# Why does a cross-bridge Kelvin contact give $\rho_c/A$ even when the current crowds?

I am modelling a self-aligned Al contact on an n⁺ silicon strip as a cross-bridge Kelvin structure. A current $I$ comes in along the silicon and leaves through the metal. The voltmeter sits between a side arm of the silicon and a second arm of the metal.

In the one-dimensional transmission-line model the current crowds toward the leading edge of the contact. I would therefore expect $V/I$ to be the specific contact resistivity $\rho_c$ divided by some effective area smaller than the window. Yet the Kelvin formula is $R_k=\rho_c/A$, with the full window area $A$ and no sheet resistance in it. How can the sheet resistance drop out? Is there a circuit small enough to solve by hand that shows it?

---

## Answer

The sheet resistance decides how the interface voltage is distributed over the contact, while the total current fixes the average of that voltage. A tap that reads the average is therefore blind to the crowding. A circuit of two nodes and three resistors shows this, and its argument carries over to the continuous contact.

### Premises

1. The window has length $L$ along the current and width $W$, so $A=WL$. "Self-aligned" means here that the window spans the full width of the n⁺ layer, which leaves no path around it. The layer is a sheet of sheet resistance $R_{sh}$, and its potential $V(x)$ depends on the coordinate $x$ along the contact, $0\le x\le L$.
2. The metal is an equipotential, taken as the zero of potential.
3. The interface is linear and uniform. The current density from silicon to metal is $j=V/\rho_c$, with the same $\rho_c$ at every point.
4. A steady current $I$ enters the silicon at $x=0$, and all of it leaves through the interface. The voltmeter draws no current.
5. The tap reads the contact-averaged potential, which defines the Kelvin resistance:

$$V_K=\frac1L\int_0^L V(x)\,dx,\qquad R_k=\frac{V_K}{I}.$$

I will write $R_0=\rho_c/A$. The claim to be proved is $R_k=R_0$.

### The two-node contact

A single node has no way to distribute the current unevenly, so two nodes make the smallest model with crowding. Cut the contact into a front half and a back half, and put a node at the centre of each, with potentials $V_1$ and $V_2$. Each half has area $A/2$ and connects to the metal through a conductance $g$. The centres are $L/2$ apart and connect to each other through a resistance $r$:

$$g=\frac{A}{2\rho_c}=\frac{1}{2R_0},\qquad r=\frac{R_{sh}L}{2W}.$$

Their product is the one dimensionless parameter of the circuit:

$$s=rg=\frac{R_{sh}L^2}{4\rho_c}=\frac{u^2}{4},\qquad u=\frac{L}{L_T},\qquad L_T=\sqrt{\frac{\rho_c}{R_{sh}}}.$$

The length $L_T$ is called the transfer length. The current is fed into node 1, and Kirchhoff's current law at the two nodes reads

$$I=gV_1+\frac{V_1-V_2}{r},\qquad 0=gV_2+\frac{V_2-V_1}{r}.\tag{1}$$

**Add the two equations.** The lateral current leaves one node and enters the other, so it cancels:

$$I=g\,(V_1+V_2).$$

The halves have equal areas, so the tap reads $V_K=(V_1+V_2)/2$, and

$$R_k=\frac{V_1+V_2}{2I}=\frac{1}{2g}=\frac{\rho_c}{A}.\tag{2}$$

This holds exactly for every value of $r$, since $r$ has dropped out before any equation was solved.

**Subtract the two equations.** Now the lateral current appears twice:

$$I=\left(g+\frac2r\right)(V_1-V_2).$$

Together with the sum, this gives

$$V_1=\frac{I}{g}\,\frac{1+s}{2+s}=R_0I\,(1+\eta),\qquad V_2=\frac{I}{g}\,\frac{1}{2+s}=R_0I\,(1-\eta),\tag{3}$$

where

$$\eta=\frac{s}{2+s}=\frac{I_1-I_2}{I}.$$

Here $I_1=gV_1$ and $I_2=gV_2$ are the currents through the two halves of the interface. The number $\eta$ measures the crowding: it is 0 for an even split and tends to 1 when the front half takes everything. Equation (3) shows that crowding raises $V_1$ by the same amount as it lowers $V_2$.

The sum and the difference are the two normal modes of the circuit. In matrix form, (1) is

$$\begin{pmatrix}g+1/r&-1/r\\-1/r&g+1/r\end{pmatrix}\begin{pmatrix}V_1\\V_2\end{pmatrix}=\frac I2\begin{pmatrix}1\\1\end{pmatrix}+\frac I2\begin{pmatrix}1\\-1\end{pmatrix}.$$

The uniform mode $(1,1)$ puts no voltage across $r$ and has eigenvalue $g$. The crowding mode $(1,-1)$ has eigenvalue $g+2/r$ and carries all the dependence on sheet resistance. The source drives both modes, but the crowding mode has zero average and does not reach the voltmeter.

Your effective area appears in the limit $s\to\infty$. There $V_1\to\rho_cI/(A/2)$, the voltage of a contact with half the area, while $V_2\to0$. The tap gives the idle half the same weight as the working half, and the resulting factor $1/2$ cancels the doubling of $V_1$.

### With numbers

Take a model contact with the assumed parameters $L=$ 2 µm, $W=$ 2 µm, $\rho_c=$ 10⁻⁷ Ω cm² and $R_{sh}=$ 40 Ω per square, driven with $I=$ 1 mA. All the numbers below belong to this model.

The transfer length is 0.500 µm, so $u=$ 4. The circuit has $1/g=$ 5 Ω and $r=$ 20 Ω, which gives $s=$ 4 and $\eta=$ 0.667. From (3),

- the front node is at $V_1=$ 4.17 mV and passes 83.3 % of the current;
- the back node is at $V_2=$ 0.833 mV and passes 16.7 %.

The mean is 2.50 mV. Hence $R_k=$ 2.50 Ω, to be compared with $\rho_c/A=$ 2.50 Ω.

### A tap that does the averaging

Premise 5 can be built into the circuit. Represent the side arm by a third node, joined to nodes 1 and 2 by two equal resistors $R_t$. The voltmeter draws no current, so

$$\frac{V_1-V_K}{R_t}+\frac{V_2-V_K}{R_t}=0,\qquad V_K=\frac{V_1+V_2}{2}.$$

The arm does carry a current from node 1 to node 2, through $2R_t$ in parallel with $r$. This replaces $r$ by $r'=2rR_t/(r+2R_t)$. Since (2) does not contain $r$, the reading is unchanged for any $R_t$.

With an assumed $R_t=$ 100 Ω, the lateral resistance falls to 18.2 Ω and $\eta$ falls to 0.645. The nodes move to 4.11 mV and 0.887 mV, and their mean is still 2.50 mV.

### The general statement

Cut the contact into any number of cells, with areas $a_i$ and potentials $V_i$, joined by any network of lateral resistors. Add Kirchhoff's current law over all cells. Each lateral current appears once with each sign, which leaves

$$I=\sum_i\frac{a_i}{\rho_c}V_i=\frac{A}{\rho_c}\sum_i\frac{a_i}{A}V_i.$$

The last sum is the area average of the potential. For the continuous contact, premises 2 to 5 give the same thing directly:

$$I=W\int_0^L j\,dx=\frac{W}{\rho_c}\int_0^L V\,dx=\frac{A}{\rho_c}V_K,$$

so that

$$\boxed{R_k=\frac{V_K}{I}=\frac{\rho_c}{A}}\tag{4}$$

This is the Kelvin averaging theorem, and (2) is its two-cell case. The proof uses charge conservation and the interface law, but no law for conduction along the layer. It therefore holds however strongly the current crowds, and also when $R_{sh}$ varies along the contact.

### Comparison with the transmission line

For constant $R_{sh}$ the full profile is available in closed form. Let $i(x)$ be the current in the layer, counted positive toward larger $x$. Ohm's law in the sheet and the loss of current to the metal give

$$\frac{dV}{dx}=-\frac{R_{sh}}{W}\,i,\qquad \frac{di}{dx}=-\frac{W}{\rho_c}\,V,$$

and so $V''=V/L_T^2$. With $i(0)=I$ and $i(L)=0$, the solution is

$$V(x)=R_0I\,\frac{u\cosh[u(1-x/L)]}{\sinh u},\qquad i(x)=I\,\frac{\sinh[u(1-x/L)]}{\sinh u}.\tag{5}$$

The average of $u\cosh[u(1-x/L)]$ over the contact is $\sinh u$, so $V_K=R_0I$, in agreement with (4). The potentials at the two edges define a front resistance and an end resistance, and both depend on the crowding:

$$R_f=\frac{V(0)}{I}=R_0\,u\coth u,\qquad R_e=\frac{V(L)}{I}=R_0\,\frac{u}{\sinh u}.$$

For large $u$, $R_f$ approaches $R_0u=\rho_c/(WL_T)$. The effective area you expected is thus $WL_T$, and it belongs to the front resistance.

To compare with the two nodes, split the line at its midpoint. The current that reaches the back half is $i(L/2)=I/[2\cosh(u/2)]$. Defining the crowding as before, by the difference of the two interface currents divided by $I$, we get

$$\eta_{\rm line}=1-\frac{1}{\cosh(u/2)},\qquad\text{against}\qquad \eta=1-\frac{1}{1+u^2/8}.$$

The two-node circuit replaces $\cosh(u/2)$ by the first two terms of its Taylor series. The remaining terms are positive, so the circuit underestimates the crowding at every $u>0$. The potentials of the line, averaged over each half, are $R_0I(1\pm\eta_{\rm line})$, which has the form of (3). The error of the small model thus lies entirely in the crowding mode, which the tap does not read.

The table keeps the geometry and $\rho_c$ fixed and adds two more assumed sheet resistances. The last two rows come from the mean of (3) and from a numerical integration of (5).

| $R_{sh}$ (Ω per square) | 4 | 40 | 400 |
|---|---|---|---|
| $u=L/L_T$ | 1.26 | 4 | 12.6 |
| $\eta$, two nodes | 0.167 | 0.667 | 0.952 |
| $\eta_{\rm line}$ | 0.171 | 0.734 | 0.996 |
| $R_f$ (Ω) | 3.71 | 10.0 | 31.6 |
| $R_e$ (Ω) | 1.94 | 0.366 | 2.03 × 10⁻⁴ |
| $R_k$, two nodes (Ω) | 2.50 | 2.50 | 2.50 |
| $R_k$, line (Ω) | 2.50 | 2.50 | 2.50 |

Across the table the front resistance grows by a factor of 8.52, while the Kelvin resistance stays the same.

Which readings feel the sheet resistance, and from what value on? The plot follows the edge resistances of the line and the two node potentials divided by $I$ as $R_{sh}$ varies, with $L=$ 2 µm, $W=$ 2 µm and $\rho_c=$ 10⁻⁷ Ω cm² held fixed: all four stay near $\rho_c/A$ while $L\ll L_T$ and fan out as $R_{sh}$ passes about 2.5 Ω per square, where $L=L_T$. The front node rises by exactly as much as the back node falls, and the averaged reading $R_k$ remains at 2.50 Ω in both models.

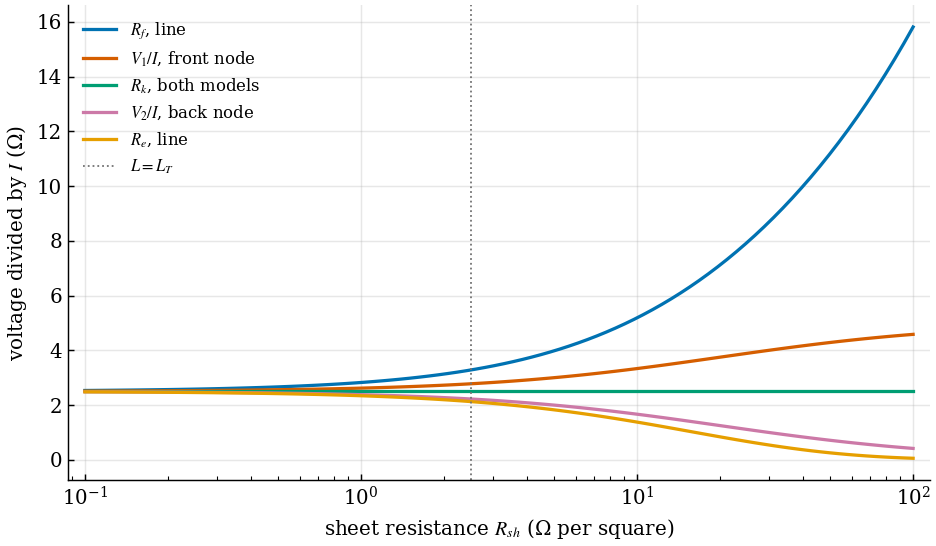

### What each premise contributes

The same circuit shows how the sheet resistance returns when a premise is changed. In each case the other parameters are those of the first numerical example.

**The tap must average evenly.** Let it weight the nodes by $(1+\epsilon)/2$ and $(1-\epsilon)/2$ without loading them. Then (3) gives

$$R_k=R_0\,(1+\epsilon\eta).$$

The relative error is the product of the tap asymmetry and the crowding. An assumed $\epsilon=$ 0.1 gives $R_k=$ 2.67 Ω, which is 6.67 % above $R_0$.

**The interface must be uniform.** Give the halves the conductances $g_1=g(1+\delta)$ and $g_2=g(1-\delta)$, with $|\delta|<1$, so that their parallel resistance is still $R_0$. The current law at node 2 gives $V_1=(1+rg_2)V_2$, and the sum over both nodes gives $I=g_1V_1+g_2V_2$. The evenly weighted tap then reads

$$R_k=R_0\,\frac{2+s(1-\delta)}{2+s(1-\delta^2)}.$$

An assumed $\delta=$ 0.2 gives 2.23 Ω. The total current now fixes the conductance-weighted mean of the potential, so a tap with $\epsilon=\delta$ would read $R_0$ again.

**The metal must supply a common reference.** Give the metal two nodes, with potentials $M_1$ and $M_2$, joined by a resistance $r_m$. Let the current leave at the back node and set $M_2=0$. The silicon link carries $I_2$ and the metal link carries $I_1$. Equating the voltage drops along the two paths from node 1 to the exit gives

$$\frac{I_1}{g}+r_mI_1=rI_2+\frac{I_2}{g},\qquad\text{so}\qquad \frac{I_1}{I}=\frac{1+s}{2+s+gr_m}.$$

The mean of the two interface voltages $V_1-M_1$ and $V_2-M_2$ is still $I/(2g)$, and $M_1=r_mI_1$. A voltmeter referred to the exit node therefore reads

$$R_k=R_0+\frac{r_m}{2}\,\frac{1+s}{2+s+gr_m}.$$

An assumed $r_m=$ 0.05 Ω gives 2.52 Ω. If the voltmeter is referred to the mean metal potential $(M_1+M_2)/2$ instead, it measures the mean interface voltage, and the reading is $\rho_c/A$ for any $r$ and $r_m$.